\section{Spin pumping and dynamic exchange in an Fe/Au/Fe double layer}

A precessing magnet sends spin angular momentum into an adjacent metal, and this loss adds to its damping. The derivation below obtains the emitted current from electron reflection, shows that it is the reciprocal of spin-transfer torque, and applies it to two magnets that exchange spin through a common spacer.

\subsection{Premises and conventions}

A Au spacer fills $0<x<d$. An Fe layer of thickness $t_F$ adjoins each face, and the outer faces of the Fe layers are closed to electrons. Each Fe layer has a uniform magnetisation $M_s\mathbf m$ with $|\mathbf m|=1$.

The gyromagnetic ratio $\gamma$ is positive, with $\gamma\hbar=g_L\mu_B$ and $g_L$ the Land\'e factor. The electron moment is opposite to its spin, so the spin direction of the magnet is $\mathbf n=-\mathbf m$. Its angular momentum per area is
\begin{equation}
\mathbf S=s\,\mathbf n,\qquad s=\frac{M_s t_F}{\gamma}.
\end{equation}

The spin current $\mathbf j$ is angular momentum per area and time. It counts as positive when it leaves a magnet and enters the spacer. The spin accumulation $\boldsymbol\mu_s$ in the spacer is a vector. Its length is the electrochemical potential of electrons with spin along it minus that of electrons with opposite spin. The elementary charge is $e>0$.

The further premises are these:
\begin{itemize}
\item Reflection from an Fe layer is elastic and conserves the spin component along $\mathbf n$ when $\mathbf n$ is at rest.
\item Electrons arriving from the spacer have the same spin distribution in every channel.
\item Reflection amplitudes are constant over the energies $k_BT$, $|\boldsymbol\mu_s|$ and $\hbar|\dot{\mathbf n}|$ around the Fermi level.
\item An electron leaves the magnet in a time much shorter than the precession period. The response is kept to first order in $\boldsymbol\mu_s$ and $\dot{\mathbf n}$.
\item Spin that the electrons lose on reflection is taken up by the magnetisation of the layer as a whole.
\end{itemize}

\subsection{Step 1: spin transfer to a magnet at rest}

Let the spacer offer $M$ channels per unit area and spin. Electrons with spin along $\pm\mathbf n$ are reflected by the channel matrices $r_\uparrow$ and $r_\downarrow$. With the Pauli matrices $\boldsymbol\sigma$, the full reflection matrix is
\begin{equation}
\hat r=r_\uparrow\frac{1+\mathbf n\cdot\boldsymbol\sigma}{2}
+r_\downarrow\frac{1-\mathbf n\cdot\boldsymbol\sigma}{2}.
\end{equation}
The outer face is closed, so every electron returns. Hence $r_\uparrow$, $r_\downarrow$ and $\hat r$ are unitary.

With $f_0$ the Fermi function, the arriving electrons have the distribution matrix $\hat f=f_0(\varepsilon-\boldsymbol\mu_s\cdot\boldsymbol\sigma/2)$. Its excess over equilibrium integrates to
\begin{equation}
\int(\hat f-f_0)\,d\varepsilon=\tfrac12\boldsymbol\mu_s\cdot\boldsymbol\sigma .
\end{equation}
A channel carries $1/h$ electrons per unit time and energy. The equilibrium part cancels between arriving and returning electrons, because $\hat r f_0\hat r^\dagger=f_0$. Each electron carries spin $\hbar\boldsymbol\sigma/2$, so the current leaving the magnet is
\begin{equation}
\mathbf j=\frac{\hbar}{2h}\,\mathrm{Tr}\,\boldsymbol\sigma
\left[\hat r\,\frac{\boldsymbol\mu_s\cdot\boldsymbol\sigma}{2}\,\hat r^\dagger
-\frac{\boldsymbol\mu_s\cdot\boldsymbol\sigma}{2}\right],
\end{equation}
where the trace runs over spin and channels.

Choose axes $\mathbf e_3=\mathbf n$, $\mathbf e_1$ along the part of $\boldsymbol\mu_s$ transverse to $\mathbf n$, and $\mathbf e_2=\mathbf n\times\mathbf e_1$. The longitudinal part of $\boldsymbol\mu_s$ gives nothing, since $\hat r\sigma_3\hat r^\dagger=\sigma_3$. For the transverse part,
\begin{equation}
\hat r\sigma_1\hat r^\dagger=
\begin{pmatrix}0&r_\uparrow r_\downarrow^\dagger\\ r_\downarrow r_\uparrow^\dagger&0\end{pmatrix}.
\end{equation}
Define the mixing conductance per area, counted in channels,
\begin{equation}
g=g_r+ig_i=M-\mathrm{Tr}\,r_\uparrow r_\downarrow^\dagger .
\end{equation}
The traces are then
\begin{equation}
\mathrm{Tr}\,\sigma_1(\sigma_1-\hat r\sigma_1\hat r^\dagger)=2g_r,\qquad
\mathrm{Tr}\,\sigma_2(\sigma_1-\hat r\sigma_1\hat r^\dagger)=-2g_i .
\end{equation}
The prefactor is $(\hbar/2h)(1/2)(2)=1/4\pi$. With $\boldsymbol\mu_\perp$ the transverse part of $\boldsymbol\mu_s$, this gives
\begin{equation}
\mathbf j=-\frac1{4\pi}\left(g_r\boldsymbol\mu_\perp-g_i\,\mathbf n\times\boldsymbol\mu_\perp\right).
\end{equation}
The magnet receives $-\mathbf j$, which is the spin-transfer torque per area. The Cauchy--Schwarz inequality gives $|\mathrm{Tr}\,r_\uparrow r_\downarrow^\dagger|\le M$, so $g_r\ge0$.

\subsection{Step 2: spin pumping by a moving magnet}

At any instant the motion of $\mathbf n$ is a rotation with angular velocity
\begin{equation}
\boldsymbol\Omega=\mathbf n\times\dot{\mathbf n},\qquad
\dot{\mathbf n}=\boldsymbol\Omega\times\mathbf n .
\end{equation}
The short dwell time allows $\boldsymbol\Omega$ to be treated as constant during one reflection. Transform the electron spin to the frame that rotates with the magnet by $U=\exp(-i\boldsymbol\Omega\cdot\boldsymbol\sigma\,t/2)$. The Hamiltonian gains the term
\begin{equation}
-i\hbar\,U^\dagger\dot U=-\tfrac{\hbar}{2}\boldsymbol\Omega\cdot\boldsymbol\sigma .
\end{equation}
In this frame the magnet is at rest and reflection conserves the energy $\varepsilon'$. For an electron in the spacer, $\varepsilon=\varepsilon'+\hbar\boldsymbol\Omega\cdot\boldsymbol\sigma/2$. The arriving distribution therefore reads
\begin{equation}
\hat f=f_0\!\left(\varepsilon'-\tfrac12(\boldsymbol\mu_s-\hbar\boldsymbol\Omega)\cdot\boldsymbol\sigma\right).
\end{equation}

The rotation acts like an extra accumulation $-\hbar\boldsymbol\Omega$. The added term in the Hamiltonian also changes $\hat r$ to first order in $\boldsymbol\Omega$. Reflection stays unitary, however, so this change leaves the equilibrium part $f_0$ unaffected, and its effect on the excess is of second order. Step 1 then applies with $\boldsymbol\mu_s$ replaced by $\boldsymbol\mu_s-\hbar\boldsymbol\Omega$:
\begin{equation}
\mathbf j=\frac1{4\pi}\left(g_r-g_i\,\mathbf n\times\right)
\left(\hbar\,\mathbf n\times\dot{\mathbf n}-\boldsymbol\mu_\perp\right).
\end{equation}
For $\boldsymbol\mu_s=0$ use $\mathbf n\times(\mathbf n\times\dot{\mathbf n})=-\dot{\mathbf n}$ and $\mathbf n=-\mathbf m$. The pumped current is
\begin{equation}
\mathbf j_{\rm pump}=\frac{\hbar}{4\pi}
\left(g_r\,\mathbf m\times\dot{\mathbf m}-g_i\,\dot{\mathbf m}\right).
\end{equation}
The sign of the $g_i$ term belongs to the definition of $g$ above and to $\mathbf m=-\mathbf n$.

\subsection{Step 3: reciprocity of pumping and torque}

Let $E(\mathbf n)$ be the magnetic energy per area and $\mathbf f=-\partial E/\partial\mathbf n$. A rotation of $\mathbf n$ by a small angle $\delta\boldsymbol\theta$ changes $E$ by $-\delta\boldsymbol\theta\cdot(\mathbf n\times\mathbf f)$, so the torque is $\mathbf n\times\mathbf f$. Without other damping,
\begin{equation}
s\,\dot{\mathbf n}=\mathbf n\times\mathbf f-\mathbf j .
\end{equation}
Consider small deviations from an equilibrium direction $\mathbf n_0$, and keep the two components transverse to it. There $\mathbf n_0\times$ is a matrix $J$ with $J^2=-1$ and $J^{T}=-J$. Write $G=g_r-g_iJ$.

Reversing one electron from antiparallel to parallel to $\boldsymbol\mu_s$ adds spin $\hbar$ to the spacer and raises its free energy by $|\boldsymbol\mu_s|$. The free energy of magnet and spacer therefore falls through the exchange at the rate
\begin{equation}
P=\mathbf f\cdot\dot{\mathbf n}+\boldsymbol\mu_s\cdot\mathbf q,\qquad
\mathbf q=-\mathbf j/\hbar .
\end{equation}
This identifies $\dot{\mathbf n}$ and $\mathbf q$ as the fluxes conjugate to the forces $\mathbf f$ and $\boldsymbol\mu_s$. Insert $\mathbf j$ from Step 2 into the equation of motion and collect the terms in $\dot{\mathbf n}$:
\begin{equation}
K\dot{\mathbf n}=J\mathbf f+\frac{1}{4\pi}G\boldsymbol\mu_s,\qquad
K=s+\frac{\hbar}{4\pi}GJ .
\end{equation}
The response of $\dot{\mathbf n}$ to $\boldsymbol\mu_s$ is spin transfer. The response of $\mathbf q$ to $\mathbf f$ is spin pumping. Their coefficients are
\begin{equation}
L_{n\mu}=\frac1{4\pi}K^{-1}G,\qquad
L_{qf}=-\frac1{4\pi}GJK^{-1}J=\frac1{4\pi}K^{-1}G .
\end{equation}
The last equality holds because all these matrices are combinations of $1$ and $J$ and therefore commute.

Both $\mathbf n$ and the spin of the spacer change sign under time reversal. Onsager's theorem for two such variables requires $L_{n\mu}(\mathbf n_0)=L_{qf}(-\mathbf n_0)^T$. Reversing $\mathbf n_0$ changes $J$ to $-J$, and transposition changes it back, while $g_r$ and $g_i$ refer to spin relative to $\mathbf n$ and stay the same. The requirement is met: one complex number $g$ fixes both effects. Eliminating $\mathbf f$ from $P$ gives
\begin{equation}
P=\frac{g_r}{4\pi\hbar}\left|\hbar\,\mathbf n_0\times\dot{\mathbf n}-\boldsymbol\mu_s\right|^2\ge0,
\end{equation}
so $g_r$ carries the dissipation.

\subsection{Step 4: damping with backflow from the spacer}

From here on take $g_i=0$. The spacer has resistivity $\rho$ and spin diffusion length $\lambda$, and no charge current flows. Its spin relaxation time is taken as short compared with the precession period, so the time derivative and the precession of $\boldsymbol\mu_s$ are dropped:
\begin{equation}
\frac{d^2\boldsymbol\mu_s}{dx^2}=\frac{\boldsymbol\mu_s}{\lambda^2}.
\end{equation}
Each spin species has conductivity $1/(2\rho)$ and particle flux $-(2e^2\rho)^{-1}d\mu_\pm/dx$. Multiplying the flux difference by $\hbar/2$ gives the spin current along $+x$,
\begin{equation}
\mathbf j_x=-\frac{\hbar}{4e^2\rho}\frac{d\boldsymbol\mu_s}{dx}.
\end{equation}

First let a single magnet sit at $x=0$ and let the face at $x=d$ be closed. Zero current there selects $\boldsymbol\mu_s\propto\cosh[(d-x)/\lambda]$, hence
\begin{equation}
\boldsymbol\mu_s(0)=\frac{4e^2}{\hbar}\,\rho\lambda\coth\!\left(\frac d\lambda\right)\mathbf j .
\end{equation}
Put this into $\mathbf j=(g_r/4\pi)[\hbar\,\mathbf n\times\dot{\mathbf n}-\boldsymbol\mu_s(0)]$ and solve for $\mathbf j$. Since $e^2/(\pi\hbar)=2e^2/h$,
\begin{equation}
\mathbf j=\frac{\hbar g_{\rm eff}}{4\pi}\,\mathbf m\times\dot{\mathbf m},\qquad
\frac1{g_{\rm eff}}=\frac1{g_r}+\frac{2e^2}{h}\,\rho\lambda\coth\frac d\lambda .
\end{equation}
The second term is the spin resistance of the spacer, in series with the interface.

The magnet loses $\mathbf j$, so $s\dot{\mathbf n}$ contains $-\mathbf j$ and $\dot{\mathbf m}$ contains $+\mathbf j/s$. In the Landau--Lifshitz--Gilbert equation
\begin{equation}
\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B+\alpha\,\mathbf m\times\dot{\mathbf m}
\end{equation}
with effective field $\mathbf B$, this term raises $\alpha$ by
\begin{equation}
\delta\alpha=\frac{\gamma\hbar\,g_{\rm eff}}{4\pi M_st_F}
=\frac{g_L\mu_B\,g_{\rm eff}}{4\pi M_st_F}.
\end{equation}

\subsection{Step 5: dynamic exchange between two magnets}

Now place identical Fe layers 1 and 2 at $x=0$ and $x=d$. Their equilibrium magnetisations are parallel, static coupling between them is absent, and their deviations are small. Define $\boldsymbol\Omega_i=\mathbf m_i\times\dot{\mathbf m}_i$ and $\boldsymbol\Omega_\pm=(\boldsymbol\Omega_1\pm\boldsymbol\Omega_2)/2$. The problem is linear and mirror symmetric about $x=d/2$, so the two combinations separate.

For equal sources, $\boldsymbol\mu_s\propto\cosh[(x-d/2)/\lambda]$ and no spin current crosses the midplane. Each magnet sees a closed spacer of thickness $d/2$. For opposite sources, $\boldsymbol\mu_s\propto\sinh[(x-d/2)/\lambda]$ vanishes at the midplane, and $\tanh$ takes the place of $\coth$:
\begin{equation}
\frac1{g_+}=\frac1{g_r}+\frac{2e^2}{h}\rho\lambda\coth\frac{d}{2\lambda},\qquad
\frac1{g_-}=\frac1{g_r}+\frac{2e^2}{h}\rho\lambda\tanh\frac{d}{2\lambda}.
\end{equation}
Adding the two solutions at $x=0$ gives the current out of magnet 1,
\begin{equation}
\mathbf j_1=\frac{\hbar}{4\pi}\left[\frac{g_-+g_+}{2}\,\boldsymbol\Omega_1
-\frac{g_--g_+}{2}\,\boldsymbol\Omega_2\right].
\end{equation}
The current $\mathbf j_2$ follows by exchanging the labels. Since $\coth>\tanh$ for positive argument, $g_->g_+$. The second term is the dynamic exchange: the motion of one magnet drives the other.

Let $\alpha_0$ be the damping without the spacer, and let $\delta\alpha_\pm=\gamma\hbar g_\pm/(4\pi M_st_F)$. The equation of motion becomes
\begin{equation}
\dot{\mathbf m}_1=-\gamma\,\mathbf m_1\times\mathbf B
+\left(\alpha_0+\frac{\delta\alpha_-+\delta\alpha_+}{2}\right)\boldsymbol\Omega_1
-\frac{\delta\alpha_--\delta\alpha_+}{2}\,\boldsymbol\Omega_2 ,
\end{equation}
and the labels exchange for magnet 2. Three cases follow:
\begin{itemize}
\item In-phase motion, $\boldsymbol\Omega_2=\boldsymbol\Omega_1$, has damping $\alpha_0+\delta\alpha_+$.
\item Out-of-phase motion, $\boldsymbol\Omega_2=-\boldsymbol\Omega_1$, has damping $\alpha_0+\delta\alpha_-$.
\item With magnet 2 held fixed, $\boldsymbol\Omega_2=0$, magnet 1 has damping $\alpha_0+(\delta\alpha_-+\delta\alpha_+)/2$.
\end{itemize}
For $d/\lambda\to0$ at fixed $\rho\lambda$, $g_+\to0$ and $g_-\to g_r$. In-phase magnets then return to each other all the spin they emit. For $d/\lambda\to\infty$, $g_+$ and $g_-$ become equal and the dynamic exchange vanishes.

To convert damping into a decay time, let $\mathbf B$ be a constant field along the equilibrium axis $z$ and set $c=m_x+im_y$, $\omega_0=\gamma B$. For a mode with damping $\alpha$, the linearised equation is
\begin{equation}
\dot c=i\omega_0c+i\alpha\dot c,\qquad
c\propto\exp\!\left(\frac{i\omega_0t}{1-i\alpha}\right).
\end{equation}
The real part of the exponent gives the amplitude decay time
\begin{equation}
\tau=\frac{1+\alpha^2}{\alpha\,\omega_0}.
\end{equation}

\subsection{Numerical illustration: Fe/Au/Fe}

Each Fe layer is 2 nm thick, the Au spacer is 15 nm thick, and $\omega_0/2\pi$ is 10 GHz. The compiled spin moment of bcc Fe is 2.13 $\mu_B$ per atom (Ekholm 2018). The magnetisation is assumed to consist of this moment alone, with an assumed Land\'e factor of 2 and an assumed density of 85 atoms per nm$^3$. This gives $M_s=M_{\rm atom}n_{\rm atom}$, the product of moment and density, as 1.68 × 10⁶ A/m.

The remaining parameters are assumed for a model stack: $g_r$ is 10¹⁹ m$^{-2}$, $\rho$ is 3 × 10⁻⁸ $\Omega\,$m, $\lambda$ is 40 nm and $\alpha_0$ is 0.003. The results below therefore belong to the model.

The spin resistance scale $(2e^2/h)\rho\lambda$ is 0.0930 nm$^2$, against 0.100 nm$^2$ for $1/g_r$. The formulas of Steps 4 and 5 then give:

\begin{center}
\begin{tabular}{lll}
Configuration & Conductance (m$^{-2}$) & Added damping\\
\hline
In phase & 1.66 × 10¹⁸ & 7.31 × 10⁻⁴\\
Single magnet, far face closed & 2.78 × 10¹⁸ & 0.00122\\
Second magnet held fixed & 5.10 × 10¹⁸ & 0.00224\\
Out of phase & 8.53 × 10¹⁸ & 0.00375
\end{tabular}
\end{center}

With $\alpha_0$ included, the in-phase amplitude decays in 4.27 ns and the out-of-phase amplitude in 2.36 ns. The two modes share the same magnets, interfaces and spacer. Their decay times differ by a factor of 1.81 because in-phase magnets replace part of each other's spin loss, while out-of-phase magnets increase it.

Out-of-phase motion gains more damping than in-phase motion at every spacer thickness shown, and the gap narrows as $d$ grows. The added damping is plotted against $d$ for Fe layers of 2 nm, with $g_r$ at 10¹⁹ m$^{-2}$, $\rho$ at 3 × 10⁻⁸ $\Omega\,$m, $\lambda$ at 40 nm and the magnetisation as above; the vertical line marks the spacer of 15 nm used in the table. The curve for a fixed second magnet lies midway between the other two.

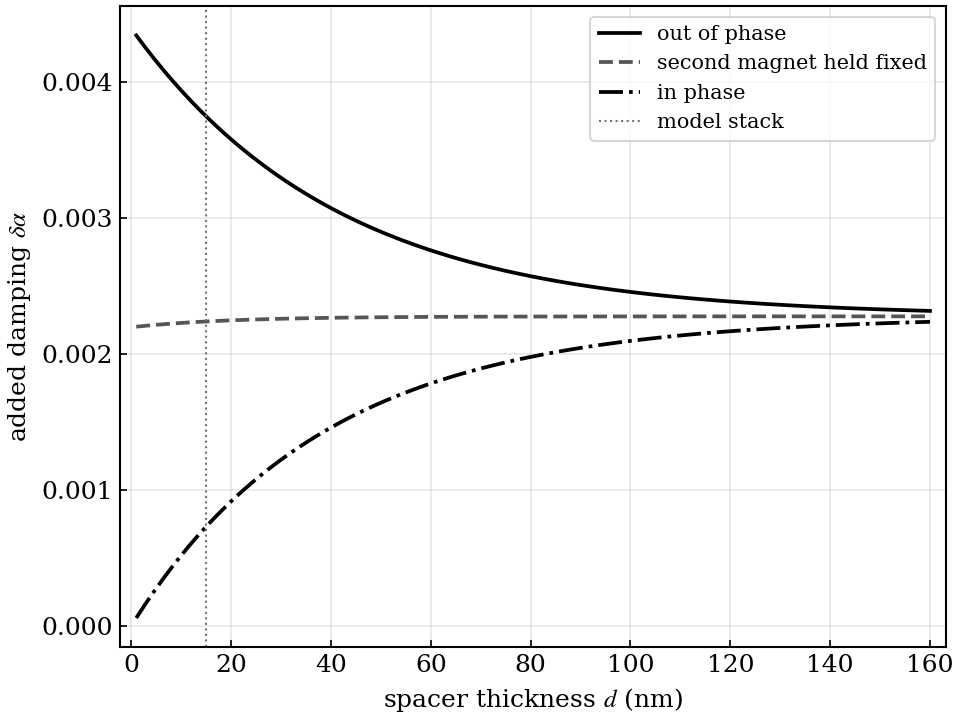

